# Why does the loss of hydrogen-protected silicon start quadratically in the number of etch cycles?

I am modelling a cyclic etch in which each cycle is a mild oxidation followed by an HF step that strips the oxide. Next to the material I want to remove there is a silicon surface that should stay intact, and in my model it is protected by hydrogen termination. A fraction $c_0$ of its sites is terminated at the start, a terminated site keeps its hydrogen through one cycle with probability $1-p$, and a bare site loses a thickness $e$ per cycle. I have seen the total loss after $N$ cycles written as

$$L_N=e\left[N-c_0\,\frac{1-(1-p)^N}{p}\right],$$

with the claim that this becomes $e\,p\,N(N-1)/2$ for $c_0=1$ and $pN\ll1$.

Where do these expressions come from? Every bare site is etched at a constant rate, so why is the loss not linear in $N$? Why $N(N-1)$ rather than $N^2$ or $N(N+1)$, and how small must $pN$ be? I would also like to know what this means for the selectivity, and whether the result survives if the HF step puts hydrogen back on some of the bare sites.

---

## Answer

The loss in one cycle is proportional to the fraction of the surface that is bare in that cycle. With complete initial coverage and $pN\ll1$, this fraction runs through approximately $0,\ p,\ 2p,\ \dots,\ (N-1)p$. The total loss is $e$ times the sum of these terms, which is $e\,p\,N(N-1)/2$. The derivation below obtains the closed form from stated premises and then bounds the error of this approximation.

### 1. Premises and conventions

The cycles are numbered $n=1,2,\dots,N$. The letter $e$ denotes a thickness throughout, and the exponential function is written $\exp$.

1. **Sites.** The surface is divided into sites of equal area, each the top of a column of silicon. At the start of a cycle a site is either *protected*, meaning that it carries the inhibitor (here the hydrogen termination), or *bare*, meaning that it does not.

2. **Removal.** At a site that is bare at the start of a cycle, the oxidation consumes a thickness $e$ of silicon. The HF step removes all of the resulting oxide and no unoxidised silicon. The value of $e$ is the same for every cycle and every bare site, whatever its depth and whatever the state of its neighbours, and there is no lateral etching beneath protected sites.

3. **Protection and timing.** A site that is protected at the start of a cycle loses no silicon in that cycle, even if it loses its inhibitor during the cycle.

4. **Decay.** A site that is protected at the start of one cycle is still protected at the start of the next with probability $q=1-p$, where $0<p<1$. This probability refers to the complete cycle, oxidation and HF step together, and does not depend on $n$ or on the history of the site.

5. **No restoration.** A bare site stays bare. Section 7 replaces this premise by a more general one.

6. **Initial state.** Each site is protected at the start of cycle 1 with probability $c_0$, where $0<c_0\le1$.

The *loss* $L_N$ is the expected depth of silicon removed after $N$ cycles, averaged over the whole area, protected sites included. All sites obey the same probabilities, so $L_N$ equals the expected depth at any one site. The *coverage* $c_n$ is the probability that a site is protected at the **start** of cycle $n$, so that $c_1=c_0$.

### 2. The closed form

Let $X_n$ equal 1 if a chosen site is protected at the start of cycle $n$, and 0 if it is bare. By premises 2 and 3, the site loses $e(1-X_n)$ in that cycle. Its depth after $N$ cycles is therefore

$$D_N=e\sum_{n=1}^{N}(1-X_n).$$

The expectation of $X_n$ is $c_n$. The expectation of a sum is the sum of the expectations, whether or not the terms are independent, so

$$L_N=e\sum_{n=1}^{N}(1-c_n).\tag{1}$$

By premise 5, a site protected at the start of cycle $n+1$ must have been protected at the start of cycle $n$. By premise 4, it passes from the one cycle to the next with probability $q$. Hence $c_{n+1}=q\,c_n$, and induction from $c_1=c_0$ gives

$$c_n=c_0\,q^{\,n-1}.\tag{2}$$

The exponent is $n-1$ because the inhibitor has been through $n-1$ cycles when cycle $n$ begins.

Inserting (2) into (1) leaves a geometric sum. Multiplying that sum by $1-q$ makes its terms cancel in pairs:

$$(1-q)\sum_{k=0}^{N-1}q^k=\sum_{k=0}^{N-1}\left(q^k-q^{k+1}\right)=1-q^N.\tag{3}$$

Since $1-q=p$, the sum equals $(1-q^N)/p$, and

$$\boxed{L_N=e\left[N-c_0\,\frac{1-(1-p)^N}{p}\right].}\tag{4}$$

The first term, $eN$, is the loss of a surface with no inhibitor. The second term is the thickness that the inhibitor saves: $e$ times the expected number of cycles that a site spends protected. For $N=1$, equation (4) gives $e(1-c_0)$, the loss from the initially bare sites in a single cycle.

### 3. The quadratic onset and its error

Define, for $x>0$,

$$G_N(x)=\sum_{k=0}^{N-1}\left[1-(1-x)^k\right]=N-\frac{1-(1-x)^N}{x},\tag{5}$$

where the second form follows from (3) with $q$ replaced by $1-x$. Adding and subtracting $c_0eN$ in (4) gives

$$L_N=e(1-c_0)N+c_0\,e\,G_N(p).\tag{6}$$

The first term belongs to the sites that were bare from the start, and the second to the sites that were protected at the start. For $c_0=1$ the first term vanishes and $L_N=e\,G_N(p)$.

**Expansion.** The binomial theorem gives

$$(1-p)^N=1-Np+\binom N2p^2-\binom N3p^3+\dots,$$

and therefore

$$\frac{1-(1-p)^N}{p}=N-\binom N2p+\binom N3p^2-\dots$$

The leading $N$ cancels against the $N$ in (5). What remains is the finite sum

$$G_N(p)=\sum_{j=2}^{N}(-1)^j\binom Nj p^{\,j-1}=\frac{N(N-1)}{2}\,p-\frac{N(N-1)(N-2)}{6}\,p^2+\dots\tag{7}$$

Its first term, multiplied by $e$, is the quadratic law, for which we write

$$Q_N=\frac{e\,p\,N(N-1)}{2}.\tag{8}$$

**Bounds.** Two inequalities control all the later terms of (7) together. Take $0<x\le1$ and use the geometric sum in the form

$$1-(1-x)^k=x\sum_{i=0}^{k-1}(1-x)^i.$$

Each of the $k$ terms in the sum is at most 1, so $1-(1-x)^k\le kx$. The same inequality with $i$ in place of $k$ reads $(1-x)^i\ge1-ix$. Putting this back into the sum gives a lower bound, and the two together are

$$kx-\binom k2x^2\;\le\;1-(1-x)^k\;\le\;kx.$$

Now sum over $k$ from 0 to $N-1$. Pascal's rule, $\binom kj=\binom{k+1}{j+1}-\binom{k}{j+1}$, makes the sums telescope, so that $\sum_k k=\binom N2$ and $\sum_k\binom k2=\binom N3$. Thus

$$\binom N2x-\binom N3x^2\;\le\;G_N(x)\;\le\;\binom N2x.\tag{9}$$

For $N\ge2$ the ratio $\binom N3/\binom N2$ equals $(N-2)/3$. Setting $x=p$ and $c_0=1$ yields

$$\boxed{Q_N\left[1-\frac{p(N-2)}{3}\right]\;\le\;L_N\;\le\;Q_N.}\tag{10}$$

The quadratic law is therefore an upper bound on the loss at every $N$, and it exceeds the loss by at most the fraction $p(N-2)/3$ of its own value. For $pN\ll1$ that fraction is small, which proves

$$L_N\simeq\frac{e\,p\,N(N-1)}{2}\qquad(c_0=1,\ pN\ll1).$$

To keep $(Q_N-L_N)/Q_N$ within a chosen tolerance $\delta$, it suffices that $p(N-2)\le3\delta$.

### 4. Why the factor is N(N − 1)

Keep $c_0=1$ and sort the sites by the cycle in which they lose their inhibitor. A site loses it during cycle $m$ with probability $p\,q^{m-1}$, since it must survive $m-1$ cycles and then fail. By premise 3 it is etched in cycles $m+1$ to $N$, so it reaches the depth $e(N-m)$. Averaging over $m$ gives a second expression for the same loss:

$$L_N=e\sum_{m=1}^{N-1}(N-m)\,p\,q^{\,m-1}.\tag{11}$$

The fraction of sites that have lost any silicon is the sum of the probabilities in (11),

$$f_N=1-q^{\,N-1}\simeq p(N-1).\tag{12}$$

For $pN\ll1$ each factor $q^{m-1}$ is close to 1, so the depths $e,2e,\dots,(N-1)e$ occur with nearly equal probability. The mean depth of the etched sites is then

$$\frac{L_N}{f_N}\simeq\frac{eN}{2}.\tag{13}$$

The loss is the product of (12) and (13). Each bare site deepens linearly, the number of etched sites also grows linearly, and the product of the two is quadratic.

The choice between $N-1$ and $N+1$ is fixed by premise 3. Suppose instead that a site which loses its inhibitor in a given cycle is already etched in that same cycle. The coverage that acts in cycle $n$ is then $q^n$, and the loss becomes

$$L_N'=e\sum_{n=1}^{N}(1-q^n)=e\,G_{N+1}(p)\simeq\frac{e\,p\,N(N+1)}{2}.$$

The two conventions differ by $e(1-q^N)$, which is one extra etch step for every site that has failed. The expression $e\,p\,N^2/2$ is the average of their two quadratic laws, and each of them differs from it by the fraction $1/N$. The rest of this answer uses premise 3 as stated.

### 5. Incomplete initial coverage and late cycles

For $c_0<1$ and $pN\ll1$, equations (6) and (9) give

$$L_N\simeq e(1-c_0)N+c_0\,\frac{e\,p\,N(N-1)}{2}.\tag{14}$$

The initially bare sites add a term linear in $N$. The two terms of (14) are equal at

$$N_\times=1+\frac{2(1-c_0)}{c_0\,p}.\tag{15}$$

The quadratic term dominates within the range of (14) when $N_\times\ll N\ll1/p$. Such a range requires $pN_\times=p+2(1-c_0)/c_0\ll1$, so both $p$ and $1-c_0$ must be small.

The curvature of the loss separates decay from initial defects. By (1), the loss in cycle $N$ is $L_N-L_{N-1}=e(1-c_N)$, with $L_0=0$. Subtracting this from the loss in the next cycle gives

$$L_{N+1}-2L_N+L_{N-1}=e(c_N-c_{N+1})=e\,c_0\,p\,q^{\,N-1}.$$

The linear term of (6) drops out of this second difference, which tends to zero with $p$. Within the model, upward curvature of $L_N$ therefore measures the decay of the inhibitor.

For late cycles, rearrange (4) as

$$L_N=e\left(N-\frac{c_0}{p}\right)+\frac{e\,c_0}{p}\,q^N.$$

Because $q^N\le\exp(-pN)$, the last term dies away for $pN\gg1$. The loss then approaches a straight line with the slope $e$ of a bare surface, delayed by $c_0/p$ cycles. However many cycles are run, the inhibitor saves less than $e\,c_0/p$ of silicon.

### 6. Selectivity and the allowed number of cycles

Add the premise that the target material loses a fixed thickness $t$ in every cycle, starting with the first. Define the cumulative selectivity as the ratio of the two removed thicknesses,

$$S_N=\frac{Nt}{L_N},$$

wherever $L_N>0$. By (1), $L_N/(eN)$ is the average of the bare fractions $1-c_n$ over the first $N$ cycles. These fractions increase towards 1, so their average does too, and $S_N$ falls steadily towards $t/e$.

For $c_0=1$ and $N\ge2$, the upper bound in (10) gives

$$S_N\ge\frac{2t}{e\,p\,(N-1)},\tag{16}$$

and the two sides are nearly equal for $pN\ll1$. The selectivity is thus a function of the number of cycles, falling as $1/(N-1)$ during the onset.

Now let $B>0$ be the largest acceptable loss of silicon. For $c_0=1$, the condition $Q_N\le B$ guarantees $L_N\le B$. Solving the quadratic $N(N-1)=2B/(ep)$ for its positive root gives the sufficient condition

$$N\le N_Q=\frac12\left(1+\sqrt{1+\frac{8B}{e\,p}}\right).\tag{17}$$

When $B\gg ep$, this is $N_Q\simeq\sqrt{2B/(ep)}$, so doubling the guaranteed number of cycles takes a fourfold reduction of $p$.

The closed form (4) can also be inverted for any $c_0$. Put $\lambda=-\ln(1-p)$ and extend $L_N/e$ to a real variable $\nu$:

$$g(\nu)=\nu-\frac{c_0}{p}\left[1-\exp(-\lambda\nu)\right].$$

This function is convex, vanishes at $\nu=0$ and grows without bound. It therefore takes the value $B/e$ at a single positive $\nu$, and its slope there is positive. With $A=B/e+c_0/p$ and $w=\lambda(\nu-A)$, the equation $g(\nu)=B/e$ becomes

$$w=-\frac{\lambda c_0}{p}\exp(-\lambda\nu),\qquad\text{or}\qquad w\exp w=-\frac{\lambda c_0}{p}\exp(-\lambda A).$$

The Lambert function $W$ is defined as the inverse of $w\exp w$. At the root the slope is $g'(\nu)=1+w$, so $w>-1$, which selects the principal branch $W_0$. Hence

$$\nu=A+\frac1\lambda\,W_0\!\left(-\frac{\lambda c_0}{p}\exp(-\lambda A)\right).\tag{18}$$

The largest number of cycles with $L_N\le B$ is the integer part of $\nu$.

### 7. If the HF step restores the termination

Replace premise 5 by the following: a site that is bare at the start of a cycle is etched in that cycle, and is then protected at the start of the next with a fixed probability $r$, where $0\le r\le1$. A restored site obeys premises 3 and 4 like any other protected site. Equation (1) is unchanged, because its derivation did not use premise 5.

Write $u_n=1-c_n$ for the bare fraction. A site is bare at the start of cycle $n+1$ if it was protected and failed, or if it was bare and was not restored. Adding the two probabilities gives

$$u_{n+1}=p(1-u_n)+(1-r)u_n=p+(1-s)u_n,\qquad s=p+r.$$

This recursion has the fixed point $p/s$, and the distance from it is multiplied by $1-s$ in each cycle. For $c_0=1$ the starting value is $u_1=0$, so

$$u_n=\frac ps\left[1-(1-s)^{n-1}\right].$$

Summing with (1) and using the definition (5) gives

$$L_N=e\,\frac ps\,G_N(s).\tag{19}$$

For $s\le1$ the bounds (9) apply with $x=s$. The factor $s$ in their leading term cancels the $1/s$ in (19), leaving

$$Q_N\left[1-\frac{(p+r)(N-2)}{3}\right]\le L_N\le Q_N.\tag{20}$$

The onset keeps the same coefficient $ep/2$, but the condition for it becomes $(p+r)N\ll1$. Since $0<s<2$, the factor $(1-s)^{n-1}$ tends to zero, and the loss per cycle tends to $ep/(p+r)$. The limiting selectivity rises from $t/e$ to $(t/e)(1+r/p)$.

In the special case $r=1-p$, a site is protected at the start of the next cycle with probability $1-p$ whatever its present state. Then $s=1$, and (19) gives $L_N=e\,p\,(N-1)$, which is linear from the first cycle on. The quadratic onset thus rests on bare sites remaining bare over many cycles, so that the failures accumulate.

### 8. Numerical illustration

Take a model hydrogen-terminated silicon surface under alternating mild oxidation and HF removal. Assume complete initial termination ($c_0=1$), no restoration, a failure probability $p$ = 0.002 per cycle, a silicon loss $e$ = 0.2 nm per cycle at bare sites, and a target removal $t$ = 0.25 nm per cycle. These are assumed parameters, and all the results below belong to this model.

The inequalities (10) enclose the loss $L_N$ between the quadratic law $Q_N$ and a lower bound, and the figure shows all three against $N$ for $c_0=1$, no restoration, $p$ = 0.002 and $e$ = 0.2 nm. They share the same quadratic onset for $pN\ll1$ and then fan out, because a shrinking supply of protected sites is left to fail. At $pN=1$ the loss lies 26.4 % below $Q_N$, where the lower bound allows at most 33.2 %.

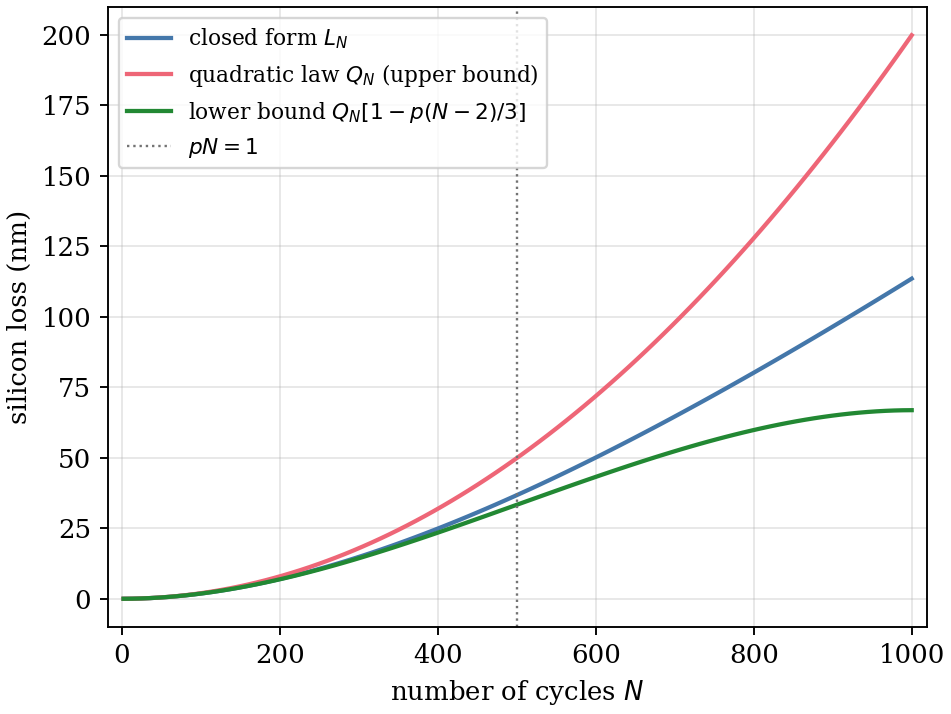

The table compares the closed form (4) with the quadratic law (8). In every row the relative difference lies below the bound from (10).

| $N$ | $pN$ | $L_N$ (nm) | $Q_N$ (nm) | $(Q_N-L_N)/Q_N$ (%) | Bound (%) | $S_N$ |
|---|---|---|---|---|---|---|
| 10 | 0.02 | 0.0179 | 0.0180 | 0.531 | 0.533 | 140 |
| 40 | 0.08 | 0.304 | 0.312 | 2.49 | 2.53 | 32.9 |
| 100 | 0.20 | 1.86 | 1.98 | 6.23 | 6.53 | 13.5 |
| 500 | 1.00 | 36.8 | 49.9 | 26.4 | 33.2 | 3.40 |
| 1000 | 2.00 | 114 | 200 | 43.2 | 66.5 | 2.20 |

Consider the run of 40 cycles, which removes 10 nm of the target. Silicon without an inhibitor would lose 8 nm, a selectivity of 1.25. The protected surface loses 0.304 nm, a selectivity of 32.9, just above the lower bound of 32.1 from (16).

By (12), this loss is concentrated in 7.51 % of the sites. Their mean depth is 4.05 nm, close to the estimate of 4 nm from (13).

If the assumed initial coverage is lowered to 0.98, equation (4) gives a loss of 0.458 nm for the same run, and the two terms of (14) cross at $N_\times$ = 21.4. If instead $c_0=1$ is kept and the HF step is given an assumed restoration probability $r$ = 0.2, equation (19) gives 0.0694 nm. In that case $(p+r)N$ = 8.08, which is outside the quadratic range, and $Q_N$ is 4.5 times the loss.

Finally, return to $c_0=1$ and $r=0$, and allow a mean silicon loss of $B$ = 0.5 nm. The quadratic condition (17) gives $N_Q$ = 50.5, which guarantees 50 cycles. The inversion (18) gives $\nu$ = 51.3, so the model surface stays within the limit for 51 cycles, during which 12.75 nm of the target is removed and the silicon loses 0.494 nm.